Forbidden-pattern codes on a coupled bus: word count, delay bound and rate

I work out what a bus gains when its words avoid two short bit patterns, and what that costs in wires. An n-wire code whose words contain neither 010 nor 101 has 2F(n+1) words, where F(1) = F(2) = 1 and F(k) = F(k−1) + F(k−2). It lowers the worst delay factor of an inner wire from 1 + 4Cc/Cg to 1 + 2Cc/Cg. Its rate tends to log₂((1+√5)/2) = 0.694 bit per wire. I derive these three statements in turn, then split a wide bus into short groups and put numbers in.

1. Premises and conventions

The bus is a row of parallel, identical wires of length L.

(a) Each wire has resistance r per length, capacitance cg per length to ground, and capacitance cc per length to each adjacent wire. Non-adjacent wires do not couple. Inductance and leakage are left out. Cg = cg·L and Cc = cc·L are the totals, and λ = Cc/Cg = cc/cg.

(b) Each wire is driven at x = 0 through the same linear resistance Rd and is open at x = L. The two outermost wires have one neighbour each and the same cg as the rest.

(c) The logic levels are 0 and V. Before t = 0 the bus has settled to one word. At t = 0 all driver voltages step together to the next word, and the bus then settles again.

I write b_j for the bit on wire j before the step, b'_j for the bit after it, and d_j = b'_j − b_j, which is −1, 0 or +1.

The delay of a switching wire (d_j = ±1) needs a definition that works for any shape of waveform. I take the time integral of the far-end voltage still missing, divided by the full swing:

T_j = ∫₀^∞ [V b'_j − v_j(L,t)] dt / (V d_j).

For a single exponential this is its time constant. "Delay factor" means T_j divided by T₀, the value the same wire would have with cc = 0. Delay in the encoder and decoder is not part of T_j.

2. The delay depends on the neighbours through one integer

The charge per length on an inner wire is

q_j = cg v_j + cc(v_j − v_{j−1}) + cc(v_j − v_{j+1}).

First I check that the integral for T_j converges. Written for the whole bus, q = cg M v with a symmetric matrix M. For any vector y,

yᵀM y = Σ y_j² + λ Σ (y_j − y_{j+1})² ≥ Σ y_j²,

so every eigenvalue of M is at least 1. Since r and Rd are common to all wires, the eigenvectors of M decouple the bus into independent RC lines with positive capacitance. Each of these settles exponentially, so the integral converges.

Now the current. Charge conservation and Ohm's law read

∂i_j/∂x = −∂q_j/∂t,  ∂v_j/∂x = −r i_j,  i_j(L,t) = 0.

I integrate the first equation over all time and then from x to L. Before and after the transition the voltages are uniform along each wire, so the change Δq_j does not depend on x, and

∫₀^∞ i_j(x,t) dt = (L − x) Δq_j.

The missing far-end voltage is the drop across the driver plus the drop along the wire:

V b'_j − v_j(L,t) = Rd i_j(0,t) + r ∫₀^L i_j(x,t) dx.

Integrating over time and inserting the previous line,

∫₀^∞ [V b'_j − v_j(L,t)] dt = (Rd L + r L²/2) Δq_j.

The charge change follows from the two words:

Δq_j = V [cg d_j + cc(d_j − d_{j−1}) + cc(d_j − d_{j+1})].

I divide by V d_j and use 1/d_j = d_j for d_j = ±1. This gives

T_j = T₀ (1 + k_j λ),
T₀ = (Rd L + r L²/2) cg,
k_j = (1 − d_j d_{j−1}) + (1 − d_j d_{j+1}).

A neighbour that moves the same way adds 0 to k_j, a quiet one adds 1, and one that moves the opposite way adds 2. On an inner wire k_j runs from 0 to 4, and k_j = 4 means that both neighbours oppose it. An outermost wire has one bracket in place of two, so its k_j is at most 2.

A check by modes. I lump each of three wires into one resistor and one node, and measure time in units of the resistance times the ground capacitance. The matrix M then has the eigenvectors (1, 1, 1), (1, 0, −1) and (1, −2, 1) with eigenvalues 1, 1 + λ and 1 + 3λ. These eigenvalues are the time constants.

For d = (−1, 1, −1) the missing voltage on the middle wire, in units of V, is

−(1/3) exp(−t) + (4/3) exp(−t/(1+3λ)),

with time integral −1/3 + (4/3)(1 + 3λ) = 1 + 4λ.

For d = (0, 1, 0) it is

(1/3) exp(−t) + (2/3) exp(−t/(1+3λ)),

with time integral 1/3 + (2/3)(1 + 3λ) = 1 + 2λ. Both agree with k = 4 and k = 2.

3. What the forbidden patterns do to k

Take an inner wire that rises, 0 → 1. A falling wire follows by exchanging 0 and 1 everywhere, which exchanges the two forbidden patterns and leaves k unchanged. With d_j = 1,

k_j = 2 − d_{j−1} − d_{j+1} = 2 + (b_{j−1} + b_{j+1}) − (b'_{j−1} + b'_{j+1}).

Before the step the wire carries 0. Pattern 101 is forbidden, so its neighbours are not both 1, and b_{j−1} + b_{j+1} ≤ 1.

After the step the wire carries 1. Pattern 010 is forbidden, so its neighbours are not both 0, and b'_{j−1} + b'_{j+1} ≥ 1.

Therefore k_j ≤ 2 + 1 − 1 = 2, and

T_j ≤ T₀ (1 + 2λ).

The bound is reached on every inner wire. Let all wires to the left hold 0 and all wires to the right hold 1 while wire j goes from 0 to 1. Each of the two words has a single change of bit along the bus, so neither contains a forbidden pattern. Both neighbours are quiet, and k_j = 2.

Without the code, the step 101 → 010 is allowed and gives k_j = 4. So the worst inner factor is 1 + 4λ without the code and 1 + 2λ with it.

It helps to count the cases as well. For a rising wire I sum x^k over the neighbour bits before and after the step. Without restriction the sum is

x² (1+x)² (1+1/x)² = (1+x)⁴.

With the restriction, the neighbours before contribute 1 + 2x, and those after contribute 2/x + 1/x². The sum becomes

x² (1+2x)(2/x + 1/x²) = (1+2x)² = 1 + 4x + 4x².

The powers x³ and x⁴ are gone. The two single-word rules thus remove k = 3 along with k = 4, although neither rule mentions a transition.

4. Counting the words

I describe a word b₁…b_n by its first bit and by the n − 1 change digits

e_i = 1 if b_{i+1} ≠ b_i,  e_i = 0 if b_{i+1} = b_i.

This description is one-to-one: the first bit and the change digits rebuild the word from left to right. Three adjacent bits form 010 or 101 when both changes between them are 1. So a word is allowed if and only if its change string has no two adjacent 1s.

Let g_m be the number of binary strings of length m without the pair 11. The empty string gives g₀ = 1, and g₁ = 2. For m ≥ 2 I sort the strings by how they begin. A string that begins with 0 continues with any valid string of length m − 1. A string that begins with 1 must have 0 next, and continues with any valid string of length m − 2. Hence

g_m = g_{m−1} + g_{m−2}.

This is the Fibonacci recursion with the starting values g₀ = F(2) and g₁ = F(3), so g_m = F(m+2). The first bit is free and doubles the count:

w_n = 2 g_{n−1} = 2F(n+1).

The first values are w₁ = 2, w₂ = 4, w₃ = 6, w₄ = 10 and w₅ = 16. For n = 3 this is the full set of eight words less the two forbidden ones.

5. An encoder from the same recursion

The sorting step also numbers the strings. I claim that the strings of length m without 11 take each value 0, 1, …, g_m − 1 once, if the leading digit has weight g_{m−1}, the next g_{m−2}, and so on down to g₀ = 1 for the last.

For m = 0 and m = 1 this is plain. For m ≥ 2, assume it for shorter strings. Strings with leading 0 take the values 0 to g_{m−1} − 1. Strings with leading 10 take g_{m−1} plus the values 0 to g_{m−2} − 1. Together they cover 0 to g_m − 1 once each, which proves the claim.

For five wires there are four change digits with weights 5, 3, 2, 1, and the values run from 0 to 7. Three data bits therefore select the change string and a fourth data bit sets the first wire. With first bit 0 the table is

value | changes | word
0 | 0 0 0 0 | 0 0 0 0 0
1 | 0 0 0 1 | 0 0 0 0 1
2 | 0 0 1 0 | 0 0 0 1 1
3 | 0 1 0 0 | 0 0 1 1 1
4 | 0 1 0 1 | 0 0 1 1 0
5 | 1 0 0 0 | 0 1 1 1 1
6 | 1 0 0 1 | 0 1 1 1 0
7 | 1 0 1 0 | 0 1 1 0 0

The words with first bit 1 are the complements. Four data bits use up all w₅ words, so a five-wire group carries four bits with no word left over.

6. The rate

The recursion F(k) = F(k−1) + F(k−2) has solutions z^k with z² = z + 1. The roots are φ = (1+√5)/2 and −1/φ. Matching F(1) = F(2) = 1 gives

F(k) = [φ^k − (−1/φ)^k] / √5.

With k = n + 1 and one power of φ taken out,

w_n = (2φ/√5) φ^n [1 − (−1)^(n+1) φ^(−2(n+1))].

Taking the logarithm,

log₂ w_n = n log₂ φ + log₂(2φ/√5) + log₂[1 − (−1)^(n+1) φ^(−2(n+1))].

The second term is a constant, 0.533 bit. The third tends to zero because φ > 1. After division by n,

lim (log₂ w_n)/n = log₂ φ = 0.694 bit per wire.

A block encoder carries a whole number of bits, the integer part of log₂ w_n. That lowers the total by less than one bit, and so the rate by less than 1/n. The limit is the same.

At finite n the ratio (log₂ w_n)/n lies above the limit. To see this I use F(k) ≥ φ^(k−2) for k ≥ 2. It holds for k = 2 and k = 3, since F(2) = 1 and F(3) = 2 > φ. It carries over to larger k because φ^(k−3) + φ^(k−4) = φ^(k−2). So w_n ≥ 2φ^(n−1) > φ^n for n ≥ 1, as 2 > φ. Taking the logarithm and dividing by n gives (log₂ w_n)/n > log₂ φ.

7. Joining groups

Two allowed words placed side by side need not form an allowed word. Let the left group go from all 1s to all 0s while the right group goes from 011…1 to 100…0. Each group stays within its code. The first wire of the right group rises between two falling neighbours, and k = 4 is back.

One grounded wire between the groups does not restore the bound either. Let the first wire of a group fall while the second rises, as in 100…0 → 011…1. The grounded wire is quiet and adds 1, the second wire opposes and adds 2, so k = 3.

What does restore it is to double both wires at the border. If the left group ends in bit y and the right group begins with bit z, I send …y y z z…. In terms of changes, the string across the border reads

(changes of left group), 0, e, 0, (changes of right group),

where e is 1 if y ≠ z and 0 otherwise. The group strings have no 11, and the digit e has a 0 on each side. So the whole string has no 11, the whole bus carries an allowed word, and section 3 applies to every inner wire. The outermost wires have k ≤ 2 by section 2. Every wire of the joined bus then obeys T_j ≤ T₀(1 + 2λ).

The price is two wires per border. With G groups of n wires the total is

N = G n + 2(G − 1).

For many groups of fixed size, each carrying b bits, the rate tends to b/(n+2). For b = 4 and n = 5 that is 0.571 bit per wire.

A plain reference is a grounded wire between every two data wires. Each inner data wire then has two quiet neighbours and k = 2, the same bound, at 2B − 1 wires for B bits.

8. Numerical illustration: a 32-bit bus in coded groups

For each group size b, I need the smallest n with w_n ≥ 2^b. Since w_n grows with n, it is enough to compare 2^b with two successive counts.

b = 4: w_{n−1} = 10, 2^b = 16, w_n = 16, so n = 5
b = 8: w_{n−1} = 178, 2^b = 256, w_n = 288, so n = 11
b = 16: w_{n−1} = 57314, 2^b = 65536, w_n = 92736, so n = 23
b = 32: w_{n−1} = 3.67 × 10⁹, 2^b = 4.29 × 10⁹, w_n = 5.94 × 10⁹, so n = 46

The total wire counts, with doubled borders, are

groups of 4 bits: N = 54, or 0.593 bit per wire
groups of 8 bits: N = 50, or 0.640 bit per wire
groups of 16 bits: N = 48, or 0.667 bit per wire
one group: N = 46, or 0.696 bit per wire

Grounded wires between all data wires would take 63 wires. I continue with the 4-bit groups, which use the table of section 5.

For the delay I take a model metal bus. All its parameters are assumed: line width w = 20 nm, spacing s = 20 nm, line height h = 40 nm, grounded planes at a distance t = 30 nm above and below, relative permittivity 3 of the dielectric, effective line resistivity ρ = 200 Ω nm, length L = 50 µm and driver resistance Rd = 2000 Ω. The capacitances are those of facing plates without fringe fields. With ε the permittivity of the dielectric,

cc = ε h/s,  cg = 2 ε w/t,  λ = h t/(2 w s),  r = ρ/(w h).

The numbers follow step by step:

λ = 1.50
r L = 12500 Ω
T₀ = (Rd L + r L²/2) cg = 14.6 ps
uncoded worst case: 1 + 4λ = 7, T = 102 ps
coded worst case: 1 + 2λ = 4, T = 58.4 ps

The coded value is reached: let the first group go from the word of value 2 to the word of value 3 in the table of section 5, while all other groups hold still. The worst wire delay falls to 0.571 of its uncoded value, and the wire count rises by a factor 1.69.

The extra width could also be spent on wider gaps, so I compare the two uses. The coded bus is N w + (N − 1)s = 2.14 µm wide. Spreading the 32 uncoded wires over the same width, with w unchanged, gives a spacing of 48.4 nm. In the plate model cg and r do not depend on the spacing, so T₀ is unchanged, and the uncoded worst factor becomes 3.48. That is below the coded factor. In this model, spreading the wires beats the 4-bit groups at equal width.

The break-even point follows from the same formulas. The uncoded bus matches the coded one when 4λ' = 2λ, and since λ is proportional to 1/s, this means a doubled spacing. For w = s the uncoded bus then has width (3B − 2)s, against (2N − 1)s for the coded bus. The code gives the smaller worst delay at equal width when

N < (3B − 1)/2 = 47.5.

Of the four groupings, the single group with N = 46 meets this condition, and the three split versions do not. At the width of the single-group bus the spread uncoded wires have the factor 4.15, against 4 with the code. For this model bus the border wires decide the matter: the 4-bit groups do hold every wire to 1 + 2λ, but at equal width wider spacing gives the shorter worst delay.

The worst delay factor is plotted against bus width for the 32 uncoded wires, spread evenly over that width, and for the four coded buses at spacing s = 20 nm; w = 20 nm, h = 40 nm and t = 30 nm are held fixed. The point for the single group lies just below the uncoded curve, while the points for the three split versions lie above it.

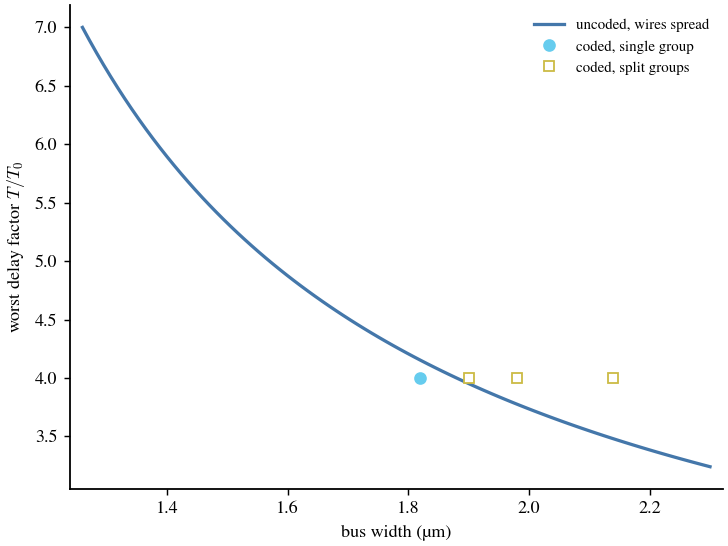

